# How far the linear rule for the bulk modulus reaches

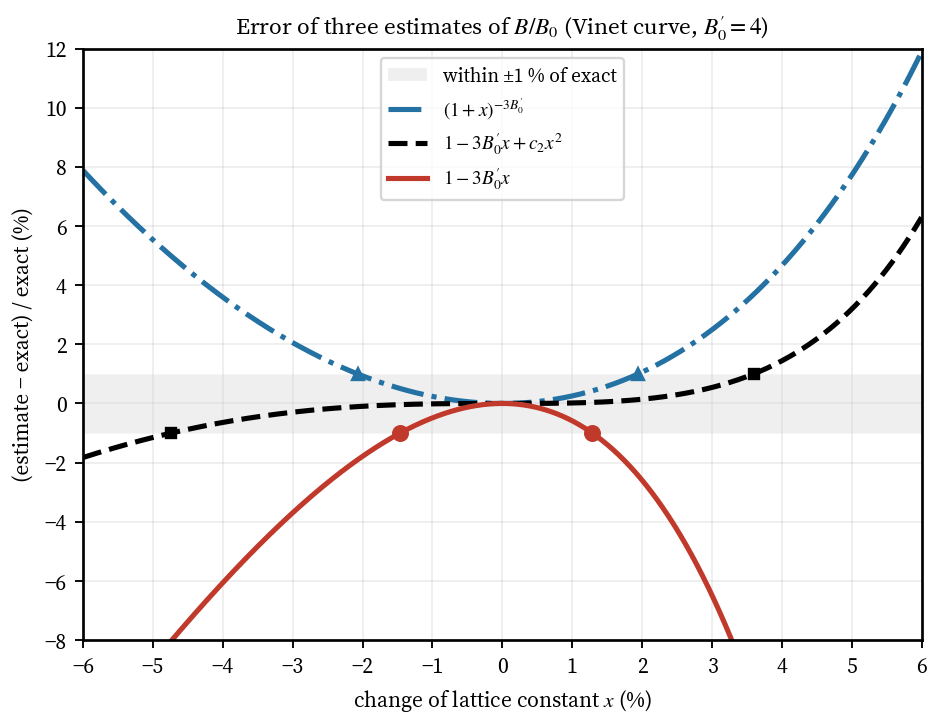

Squeeze a cubic crystal and it becomes stiffer; stretch it and it softens. For a small relative change $x$ in the lattice constant, the bulk modulus $B$ follows a rule short enough for mental arithmetic:

$$\frac{B}{B_0}\approx 1-3B_0'x .$$

Here $B_0$ is the modulus at equilibrium and $B_0'$ is its derivative with respect to pressure, also at equilibrium. The factor 3 appears because a small relative change in length changes the volume by three times as much. With $B_0'=4$, each percent of contraction adds about 12 % to $B$.

The figure tests this rule against the Vinet equation of state, a standard model for the energy of a static lattice as a function of volume. The red curve is the error of the rule, and the grey band marks agreement within 1 %. The red circles, where the curve leaves the band, set the range: **from about 1.5 % contraction to 1.3 % expansion, the linear rule gives $B$ to within 1 %.**

For a different tolerance, use the shape of the red curve. It touches zero at the top of an arch, so near the origin the error grows as $x^2$. Allowing four times the error should therefore double the range. Follow the red curve down to the line at $-4$ %: its two crossings are indeed about twice as far apart as the circles. In the other direction, a tolerance of a quarter of a percent halves the range, to roughly $\pm0.7$ %.

The tolerance here applies to $B$ itself, not to its change. At the left circle, $x\approx-0.015$, the rule gives $B/B_0=1.18$. This is 1 % too low, so the exact ratio is $1.18/0.99\approx1.19$. The true increase is about 19 %, and the rule misses roughly one part in sixteen of it. If the change in stiffness is the quantity you need, the useful range is narrower.

Two other formulas reach further. The blue curve belongs to $(1+x)^{-3B_0'}$, the Murnaghan form, which needs no more input than the linear rule. Its triangles lie about one and a half times as far apart as the circles. It treats the pressure derivative of $B$ as constant, whereas on the Vinet curve this derivative falls under compression and rises under expansion. The Murnaghan form thus stiffens too much on one side and softens too little on the other, which is why the blue curve lies above zero on both.

The black curve belongs to the linear rule with a quadratic term added. Compare how the three curves meet the origin. Red and blue only touch the zero line, while black passes through it, very flat, and changes sign. Its coefficient $c_2$ makes the $x^2$ term exact, so the error begins only at $x^3$. The squares show the gain: they span about three times the width between the circles. A polynomial with three terms outlasts a closed formula containing every power of $x$, because near equilibrium what counts is the first power that is wrong. The price is one more input, since $c_2$ also depends on the second pressure derivative of $B$.

The choice then follows from the markers. Between the circles, the linear rule is enough. From there out to the triangles, the Murnaghan form keeps the 1 % accuracy at no extra cost in data. Beyond them, you also need the second pressure derivative of $B$ at equilibrium; with it, the quadratic formula serves as far as the squares.

These limits belong to the Vinet curve with $B_0'=4$, and to moving along one fixed energy curve. They don't carry over directly to comparing two approximate calculations, each at its own equilibrium lattice constant: there the energy curves themselves differ, and their difference in curvature also changes $B$.